\section*{Numerical dispersion and the false Bragg shift in FDTD mask models}

A finite-difference time-domain (FDTD) model of an EUV mask carries the wave through the multilayer mirror on a grid, and the wavenumber on that grid differs from the one that Maxwell's equations give. This page derives the difference for propagation along a grid axis. It then shows that the difference moves the Bragg resonance of a weak-contrast multilayer to a longer wavelength, and evaluates the shift for cells of 0.5 nm at a wavelength of 6.7 nm.

\subsection*{Premises and notation}

\begin{enumerate}
\item[P1.] The fields depend on the coordinate $z$ and the time $t$. The $z$ axis is both a grid axis and the normal of the multilayer. The electric field $E$ points along $x$ and the magnetic field $H$ along $y$. The medium is linear, isotropic and non-magnetic, and its relative permittivity $\varepsilon(z)$ is real, positive and independent of frequency. In SI units Maxwell's curl equations are then
\begin{equation}
\mu_0\frac{\partial H}{\partial t}=-\frac{\partial E}{\partial z},
\qquad
\varepsilon_0\varepsilon(z)\frac{\partial E}{\partial t}=-\frac{\partial H}{\partial z}.
\label{eq:maxwell}
\end{equation}

\item[P2.] The multilayer has $M$ periods of length $\Lambda$ and the permittivity
\begin{equation}
\varepsilon(z)=n^2\,[1+\eta\cos Kz],\qquad K=\frac{2\pi}{\Lambda},\qquad 0\le z<M\Lambda .
\label{eq:profile}
\end{equation}
On both sides it is embedded in an unbounded medium with $\varepsilon=n^2$. Weak contrast means that $0<\eta\ll1$ and that we work to first order in $\eta$.

\item[P3.] The equations are solved on a Yee grid with cell size $D$ and time step $\Delta t$. The electric field is stored at $z=jD$, $t=m\Delta t$, with integers $j$ and $m$. The magnetic field is stored half a cell and half a step away from these points. The permittivity is sampled at the electric nodes, $\varepsilon_j=\varepsilon(jD)$. The stack occupies a whole number $J=M\Lambda/D$ of cells. A single period need not be a whole number of cells, but we require $\Lambda>2D$.

\item[P4.] The Courant ratio $S$ is defined with the vacuum speed of light $c$, and $s$ is the same ratio for the speed $c/n$ in the background medium:
\begin{equation}
S=\frac{c\,\Delta t}{D},\qquad s=\frac{S}{n}.
\label{eq:courant}
\end{equation}
The time step satisfies $S^2<n^2(1-\eta)$, so that $0<s<1$.

\item[P5.] The fields are time-harmonic, with the factor $e^{-i\omega t}$ and $0<\omega\Delta t<\pi$. The wavelength $\lambda=2\pi c/\omega$ is the vacuum wavelength, and so is a label for the frequency. The physical wavenumber in the background medium is $k=n\omega/c=2\pi n/\lambda$. The wavenumber that the grid gives to the same frequency is called $q$, and its fractional excess is $\delta=q/k-1$.
\end{enumerate}

\subsection*{Step 1: the wave equation that the grid solves}

The Yee scheme replaces each derivative in \eqref{eq:maxwell} by a centred difference across one cell or one time step. With the time index written above and the space index below, the two updates are
\begin{equation}
H^{m+1/2}_{j+1/2}-H^{m-1/2}_{j+1/2}
=-\frac{\Delta t}{\mu_0D}\left(E^m_{j+1}-E^m_j\right),
\label{eq:updateH}
\end{equation}
\begin{equation}
\varepsilon_j\left(E^{m+1}_j-E^m_j\right)
=-\frac{\Delta t}{\varepsilon_0D}\left(H^{m+1/2}_{j+1/2}-H^{m+1/2}_{j-1/2}\right).
\label{eq:updateE}
\end{equation}
To eliminate $H$, write \eqref{eq:updateE} one step earlier and subtract that equation from \eqref{eq:updateE}. The right side then contains the change of $H$ over one step at $j+1/2$ and at $j-1/2$, and \eqref{eq:updateH} supplies both. With $\varepsilon_0\mu_0c^2=1$ the result is
\begin{equation}
\varepsilon_j\left(E^{m+1}_j-2E^m_j+E^{m-1}_j\right)
=S^2\left(E^m_{j+1}-2E^m_j+E^m_{j-1}\right).
\label{eq:wave}
\end{equation}

Following P5, let $E^m_j$ be the real part of $u_j\,e^{-i\omega m\Delta t}$. The second difference in time multiplies this expression by
\begin{equation}
e^{-i\omega\Delta t}-2+e^{i\omega\Delta t}=-4\sin^2\frac{\omega\Delta t}{2}.
\label{eq:seconddiff}
\end{equation}
Equation \eqref{eq:wave} therefore becomes a discrete Helmholtz equation for the amplitudes $u_j$:
\begin{equation}
u_{j+1}-2u_j+u_{j-1}+W^2\varepsilon_ju_j=0,
\qquad
W=\frac{2}{S}\sin\frac{\omega\Delta t}{2}.
\label{eq:helmholtz}
\end{equation}
The frequency and the time step enter through the single number $W$. As $D\to0$ at fixed $S$, the ratio $W/D$ tends to $\omega/c$. Equation \eqref{eq:helmholtz}, divided by $D^2$, then tends to the physical equation $u''+(\omega/c)^2\varepsilon u=0$.

The bound in P4 keeps the modes of the grid from growing exponentially. To see this, close the grid into a ring of any length, multiply \eqref{eq:helmholtz} by $u_j^*$ and sum by parts:
\begin{equation}
W^2\sum_j\varepsilon_j|u_j|^2=\sum_j|u_{j+1}-u_j|^2\le4\sum_j|u_j|^2 .
\label{eq:stability}
\end{equation}
Since $\varepsilon_j\ge n^2(1-\eta)$, each mode has a real $W^2$ between $0$ and $4/[n^2(1-\eta)]$. By P4 the quantity $\sin^2(\omega\Delta t/2)=S^2W^2/4$ is then non-negative and less than $1$, so the frequency of the mode is real.

\subsection*{Step 2: the numerical wavenumber}

In the background medium $\varepsilon_j=n^2$. Insert the plane wave $u_j=e^{iqjD}$ into \eqref{eq:helmholtz}. By the same identity as \eqref{eq:seconddiff}, the second difference in space multiplies it by $-4\sin^2(qD/2)$. For a wave travelling towards positive $z$ this gives
\begin{equation}
2\sin\frac{qD}{2}=nW .
\label{eq:qW}
\end{equation}
The definitions in P4 and P5 give $\omega\Delta t=skD$ and $n/S=1/s$. Equation \eqref{eq:qW} is therefore the dispersion relation
\begin{equation}
\sin\frac{qD}{2}=\frac1s\,\sin\frac{skD}{2}.
\label{eq:dispersion}
\end{equation}
We restrict the frequency to the range in which the right side is less than $1$, and take the solution with $0<qD<\pi$:
\begin{equation}
q=\frac2D\arcsin\!\left(\frac1s\sin\frac{skD}{2}\right).
\label{eq:q}
\end{equation}
In this range $q$ is real and increases with the frequency.

The sign of the error follows without any expansion. The sine vanishes at zero and is strictly concave between $0$ and $\pi$, so
\begin{equation}
s\sin x<\sin sx\qquad\text{for }0<s<1,\quad 0<x<\frac{\pi}{2}.
\label{eq:concave}
\end{equation}
Take $x=qD/2$. By \eqref{eq:dispersion} the left side equals $\sin(skD/2)$, and hence $\sin(skD/2)<\sin(sqD/2)$. Both arguments lie between $0$ and $\pi/2$, where the sine increases, so $q>k$. The wave on the grid gains more phase per unit length than the physical wave, and its phase velocity $\omega/q$ is less than $c/n$.

\subsection*{Step 3: the size of the excess}

Put $y=kD/2$ and let $v$ be the argument of the arcsine in \eqref{eq:q}. The Taylor series of the sine gives
\begin{equation}
v=y-\frac{s^2y^3}{6}+\frac{s^4y^5}{120}+O(y^7),
\qquad
v^3=y^3-\frac{s^2y^5}{2}+O(y^7),
\label{eq:v}
\end{equation}
and $v^5=y^5+O(y^7)$. Insert these into $\arcsin v=v+v^3/6+3v^5/40+O(v^7)$ and collect the powers of $y$:
\begin{equation}
\frac{qD}{2}=y+\frac{1-s^2}{6}\,y^3+\frac{9-10s^2+s^4}{120}\,y^5+O(y^7).
\label{eq:series}
\end{equation}
The last numerator factorises as $(1-s^2)(9-s^2)$. Dividing by $y$, subtracting $1$ and restoring $y=kD/2$ gives
\begin{equation}
\delta=\frac{1-s^2}{24}\,(kD)^2+\frac{(1-s^2)(9-s^2)}{1920}\,(kD)^4+O\big((kD)^6\big).
\label{eq:delta}
\end{equation}
In the factor $1-s^2$ of the leading term, the $1$ comes from the arcsine, that is, from the difference in space. The $-s^2$ comes from the sine, that is, from the difference in time. The two errors have opposite signs, and under P4 the spatial one is the larger.

\subsection*{Step 4: reflection from the multilayer on the grid}

To find where the simulated mirror reflects, we solve \eqref{eq:helmholtz} with the modulation present. Define the phase advance per cell of the wave, $\theta=qD$, and that of the modulation, $\varphi=KD$. The condition $\Lambda>2D$ means $0<\varphi<\pi$. By \eqref{eq:qW}, $n^2W^2=4\sin^2(\theta/2)=2-2\cos\theta$, so \eqref{eq:helmholtz} reads
\begin{equation}
u_{j+1}-2\cos\theta\;u_j+u_{j-1}=-4\eta\sin^2\frac{\theta}{2}\,\cos(\varphi j)\,u_j
\label{eq:driven}
\end{equation}
for $0\le j\le J-1$. Outside the stack the right side is zero.

The outgoing response of the left side to a unit source at $j=0$ is the lattice Green function
\begin{equation}
G_j=\frac{e^{i\theta|j|}}{2i\sin\theta}.
\label{eq:green}
\end{equation}
For $j\ne0$ it is a free wave moving away from the source, so the left side of \eqref{eq:driven} vanishes. At $j=0$ the left side is $(2e^{i\theta}-2\cos\theta)/(2i\sin\theta)=1$, as required.

Let a wave of unit amplitude arrive from negative $z$. The total field is this wave plus the responses to all the sources on the right of \eqref{eq:driven}. Using $-4\sin^2(\theta/2)/(2i\sin\theta)=i\tan(\theta/2)$, we obtain
\begin{equation}
u_j=e^{i\theta j}+i\eta\tan\frac{\theta}{2}\sum_{l=0}^{J-1}e^{i\theta|j-l|}\cos(\varphi l)\,u_l .
\label{eq:scatter}
\end{equation}
In front of the stack $j<0$, so $|j-l|=l-j$. There the field has the form $u_j=e^{i\theta j}+r\,e^{-i\theta j}$, with the reflection amplitude
\begin{equation}
r=i\eta\tan\frac{\theta}{2}\sum_{l=0}^{J-1}e^{i\theta l}\cos(\varphi l)\,u_l .
\label{eq:r}
\end{equation}

Equation \eqref{eq:scatter} can be solved by iteration, starting from the incident wave. Its sum has $J$ terms, each with a coefficient of modulus at most $1$. The largest modulus of each new correction is therefore at most
\begin{equation}
\gamma=\eta J\tan\frac{\theta}{2}
\label{eq:gamma}
\end{equation}
times that of the one before, and the iteration converges for $\gamma<1$. Keeping the incident wave $u_l=e^{i\theta l}$ in \eqref{eq:r} gives the term of first order in $\eta$, the first Born approximation:
\begin{equation}
r_1=i\eta\tan\frac{\theta}{2}\sum_{l=0}^{J-1}\cos(\varphi l)\,e^{2i\theta l}.
\label{eq:born}
\end{equation}
The remaining terms are bounded by a geometric series, $|r-r_1|\le\gamma^2/(1-\gamma)$. For a finite stack, the weak contrast of P2 thus means small $\gamma$. The factor $e^{2i\theta l}$ is the phase of the round trip to node $l$, and it contains the numerical wavenumber $q$ in place of $k$.

\subsection*{Step 5: the Bragg condition and the line shape}

Write the cosine in \eqref{eq:born} as two exponentials. Each gives a geometric sum of the form
\begin{equation}
A(\psi)=\sum_{l=0}^{J-1}e^{i\psi l}=e^{i\psi(J-1)/2}\,\frac{\sin(J\psi/2)}{\sin(\psi/2)},
\label{eq:geometric}
\end{equation}
so that
\begin{equation}
r_1=\frac{i\eta}{2}\tan\frac{\theta}{2}\,\big[A(2\theta-\varphi)+A(2\theta+\varphi)\big].
\label{eq:twosums}
\end{equation}
All terms of the first sum are in phase when $2\theta=\varphi$. We measure the distance from this point by the detuning
\begin{equation}
\xi=J\left(\theta-\frac{\varphi}{2}\right)=\pi M\left(\frac{q\Lambda}{\pi}-1\right),
\label{eq:xi}
\end{equation}
where the second form uses $JD=M\Lambda$.

Now take a long stack: let $J\to\infty$ with $\varphi$, $\xi$ and $\eta J$ fixed, so that $\theta\to\varphi/2$. The first sum has the modulus $|\sin\xi/\sin(\xi/J)|$, and this modulus divided by $J$ tends to $|\sin\xi/\xi|$. The modulus of the second sum is at most $1/|\sin(\theta+\varphi/2)|$. That bound tends to $1/\sin\varphi$, which is finite because $0<\varphi<\pi$. Multiplied by $\eta$, the second sum therefore vanishes in the limit. The reflectance becomes
\begin{equation}
|r_1|^2=\left(\frac{\eta J}{2}\tan\frac{\varphi}{4}\right)^2\left(\frac{\sin\xi}{\xi}\right)^2 .
\label{eq:line}
\end{equation}
Its maximum lies at $\xi=0$, which is the Bragg condition on the grid:
\begin{equation}
q=\frac{K}{2}=\frac{\pi}{\Lambda}.
\label{eq:bragg}
\end{equation}
The reflectance falls to half its maximum at $|\xi|=\xi_h$, where $\xi_h=1.392$ is the positive root of $(\sin\xi/\xi)^2=1/2$. By \eqref{eq:xi}, the half-width at half maximum, as a fraction of the resonant wavenumber, is $\xi_h/(\pi M)$.

A stack of distinct layers with mean permittivity $n^2$ has further Fourier components, with wavenumbers $pK$ and integer $p$. The first-order amplitude is linear in the modulation, so each component adds its own pair of sums $A(2\theta\mp p\varphi)$. The component $p=1$ is in phase at $2\theta=\varphi$ whatever its amplitude and phase. Condition \eqref{eq:bragg} thus locates the resonance of the fundamental component of a layered profile as well.

\subsection*{Step 6: the false shift of the Bragg wavelength}

As $D\to0$ we have $q\to k$, and \eqref{eq:bragg} gives the physical Bragg wavenumber and wavelength,
\begin{equation}
k_B=\frac{\pi}{\Lambda},\qquad\lambda_B=2n\Lambda .
\label{eq:physical}
\end{equation}
On a grid with finite cells the resonance occurs at another wavelength, $\tilde\lambda_B$. At that wavelength $k=2\pi n/\tilde\lambda_B$, while \eqref{eq:bragg} requires $q=2\pi n/\lambda_B$. The ratio $q/k$ is therefore $\tilde\lambda_B/\lambda_B$, or
\begin{equation}
\frac{\tilde\lambda_B-\lambda_B}{\lambda_B}=\delta(\tilde\lambda_B).
\label{eq:same}
\end{equation}
The fractional shift equals the fractional excess of the wavenumber, taken at the shifted wavelength. Step 2 showed that $\delta>0$, so the shift is towards longer wavelengths. The grid shortens the wave inside the stack, and the source must be tuned to a longer wavelength before half a wave fits one period.

For an explicit form, put $q=k_B$ in \eqref{eq:dispersion} and solve for $k$. With $b=k_BD/2$ this gives $skD/2=\arcsin(s\sin b)$, and since $\tilde\lambda_B/\lambda_B=k_B/k$,
\begin{equation}
\frac{\tilde\lambda_B}{\lambda_B}=\frac{s\,b}{\arcsin(s\sin b)},
\qquad b=\frac{\pi D}{2\Lambda}.
\label{eq:closed}
\end{equation}
The two Taylor series used in Step 3 now give
\begin{equation}
\frac{\arcsin(s\sin b)}{s\,b}=1-\frac{1-s^2}{6}\,b^2+\frac{(1-s^2)(1-9s^2)}{120}\,b^4+O(b^6).
\label{eq:inverse}
\end{equation}
The reciprocal of $1-a_2b^2+a_4b^4$ is $1+a_2b^2+(a_2^2-a_4)b^4+O(b^6)$. Here $a_2^2-a_4=(1-s^2)(7+17s^2)/360$, and with $b=k_BD/2$ we find
\begin{equation}
\frac{\tilde\lambda_B-\lambda_B}{\lambda_B}
=\frac{1-s^2}{24}\,(k_BD)^2+\frac{(1-s^2)(7+17s^2)}{5760}\,(k_BD)^4+O\big((k_BD)^6\big).
\label{eq:shift}
\end{equation}
The leading term is that of \eqref{eq:delta} at $k=k_B$. For a background of unit index $s=S$, and to second order in the cell size the two results read
\begin{equation}
\boxed{\;\frac{q-k}{k}\simeq\frac{\tilde\lambda_B-\lambda_B}{\lambda_B}\simeq\frac{(kD)^2\,(1-S^2)}{24}\;}
\label{eq:result}
\end{equation}
with $k=2\pi/\lambda_B$. For another background index, $k$ is the wavenumber in the medium and $S$ is replaced by $S/n$. The result rests on P1 to P5 and on small $kD$. Its Bragg part also rests on weak contrast and on a stack of many periods.

\subsection*{Step 7: the same shift for an unbounded stack}

At fixed $\eta$ the condition $\gamma<1$ fails once the stack is long enough. For an unbounded stack we therefore locate the resonance by its stop band, whose edges are the two standing waves of wavenumber $K/2$. At $\eta=0$ these waves, $\cos(\varphi j/2)$ and $\sin(\varphi j/2)$, both solve \eqref{eq:helmholtz} with the eigenvalue $n^2W^2=4\sin^2(\varphi/4)$. The modulation acts on them as
\begin{equation}
\begin{aligned}
\cos(\varphi j)\cos\frac{\varphi j}{2}&=\frac12\cos\frac{\varphi j}{2}+\frac12\cos\frac{3\varphi j}{2},\\
\cos(\varphi j)\sin\frac{\varphi j}{2}&=-\frac12\sin\frac{\varphi j}{2}+\frac12\sin\frac{3\varphi j}{2}.
\end{aligned}
\label{eq:products}
\end{equation}
The waves with argument $3\varphi j/2$ belong to a different eigenvalue, because $\sin^2(3\varphi/4)-\sin^2(\varphi/4)=\sin\varphi\,\sin(\varphi/2)$ is positive for $0<\varphi<\pi$. They are therefore mixed in with an amplitude of order $\eta$ and change the eigenvalue at order $\eta^2$. To first order, the cosine wave sees the permittivity $n^2(1+\eta/2)$ and the sine wave sees $n^2(1-\eta/2)$. The two edges satisfy $n^2W^2(1\pm\eta/2)=4\sin^2(\varphi/4)$, that is,
\begin{equation}
nW_\pm=2\sin\frac{\varphi}{4}\,\left(1\mp\frac{\eta}{4}\right)+O(\eta^2).
\label{eq:edges}
\end{equation}
Their midpoint is $nW=2\sin(\varphi/4)$, which is \eqref{eq:qW} with $q=K/2$. To first order in $\eta$, the centre of the stop band thus lies at the wavelength \eqref{eq:closed}, as does the peak of the weakly reflecting stack.

\subsection*{Consequences for setting up a model}

A shorter time step at fixed $D$ does not remove the shift. It lowers $s$, so the leading term of \eqref{eq:shift} grows towards $(k_BD)^2/24$. Halving $D$ at fixed $S$ divides that term by four. To leading order, the shift stays below a tolerance $\Delta\lambda$ if
\begin{equation}
D\le\frac{1}{k_B}\sqrt{\frac{24}{1-s^2}\,\frac{\Delta\lambda}{\lambda_B}} .
\label{eq:cell}
\end{equation}

The shift does not depend on the number of periods, whereas the width of the line \eqref{eq:line} falls as $1/M$. A simulation run at the physical Bragg wavelength has $q=k_B[1+\delta(\lambda_B)]$, so by \eqref{eq:xi} it is detuned by
\begin{equation}
\xi=\pi M\,\delta(\lambda_B).
\label{eq:detuning}
\end{equation}
This detuning exceeds the half-width $\xi_h$ of the line shape \eqref{eq:line}, derived for small $\gamma$, when $M>\xi_h/[\pi\delta(\lambda_B)]$.

The resonance can be put back at $\lambda_B$ by multiplying every $\varepsilon_j$ by a common factor $f^2$, with $D$ and $\Delta t$ unchanged. This replaces $n$ by $fn$ in \eqref{eq:qW}. Requiring $q=k_B$ at $\lambda=\lambda_B$ gives
\begin{equation}
f=\frac{s\sin b}{\sin sb},
\label{eq:factor}
\end{equation}
where $s$ keeps its original value. By \eqref{eq:concave} $f<1$, so the bound in P4 must be met with the lower index $fn$.

\subsection*{Numerical illustration}

Take $D=0.5$ nm, $S=0.5$ and a mirror designed for $\lambda_B=6.7$ nm. The mirror is a model system with an assumed background index $n=1$, an assumed contrast $\eta=0.001$ and an assumed number of periods $M=100$. Its period is $\Lambda=3.35$ nm, and it occupies $J=670$ cells. These values satisfy P3 and P4, and at resonance $\gamma=0.160$, so the iteration of Step 4 converges.

One wavelength spans 13.4 cells, and $k_BD=0.4689$. The leading term \eqref{eq:result} gives a wavenumber excess of 0.687\,\%, and the closed form \eqref{eq:q} gives 0.704\,\% at $\lambda_B$. The table lists the apparent Bragg wavelength and its shift.

\begin{center}
\begin{tabular}{lcc}
\hline
Formula & $\tilde\lambda_B$ (nm) & $\tilde\lambda_B-\lambda_B$ (nm)\\
\hline
Leading term, \eqref{eq:result} & 6.7460 & 0.0460\\
Two terms, \eqref{eq:shift} & 6.7465 & 0.0465\\
Closed form, \eqref{eq:closed} & 6.7465 & 0.0465\\
\hline
\end{tabular}
\end{center}

The shift can also be found without expanding in $\eta$. A ring of 67 cells holds 10 periods, and on it \eqref{eq:helmholtz} is a matrix eigenvalue problem for $W^2$. Diagonalising it and converting $W$ to wavelength places the edges of the stop band at 6.7448 nm and 6.7482 nm. Their midpoint, 6.7465 nm, agrees with the closed form. The design wavelength lies outside this numerical stop band.

For the stack of 100 periods, the physical line has a half-width at half maximum of $\lambda_B\xi_h/(\pi M)=0.0297$ nm, and the false shift is 1.57 times as large. A run at 6.7 nm has the detuning $\xi=2.21$ by \eqref{eq:detuning}. There the line shape \eqref{eq:line} gives 13\,\% of the peak reflectance, although the model mirror is designed to peak at that wavelength. By \eqref{eq:cell}, reducing the shift to 0.005 nm at the same Courant ratio requires cells of 0.165 nm. Alternatively, on the 0.5 nm grid, scaling all refractive indices by $f=0.99314$ returns the resonance to 6.7 nm.

The plot below shows the line shape \eqref{eq:line}, divided by its peak value, against the wavelength for the physical mirror and for two uncorrected grids, with $M=100$, $n=1$ and $S=0.5$ held fixed. With cells of 0.5 nm the line keeps nearly the same width but peaks at $\tilde\lambda_B=6.7465$ nm, so the design wavelength falls low on its flank, at 13\,\% of the peak. Halving the cells to 0.25 nm cuts the shift to about a quarter and brings $\lambda_B$ back within the half-width of the line.

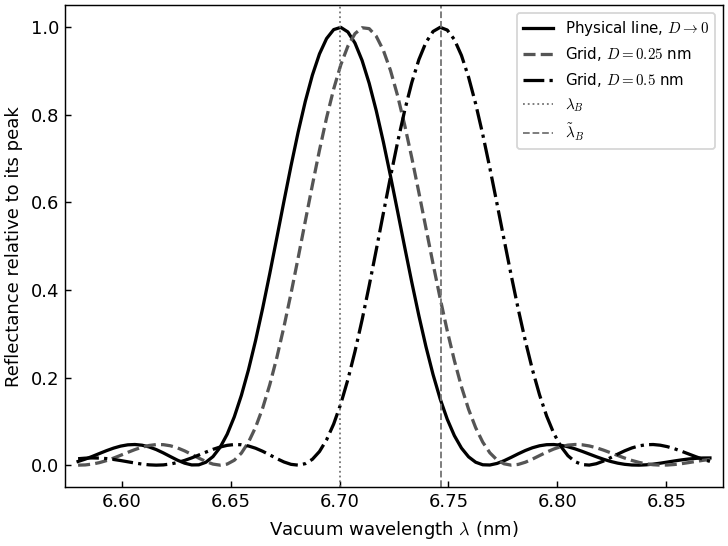

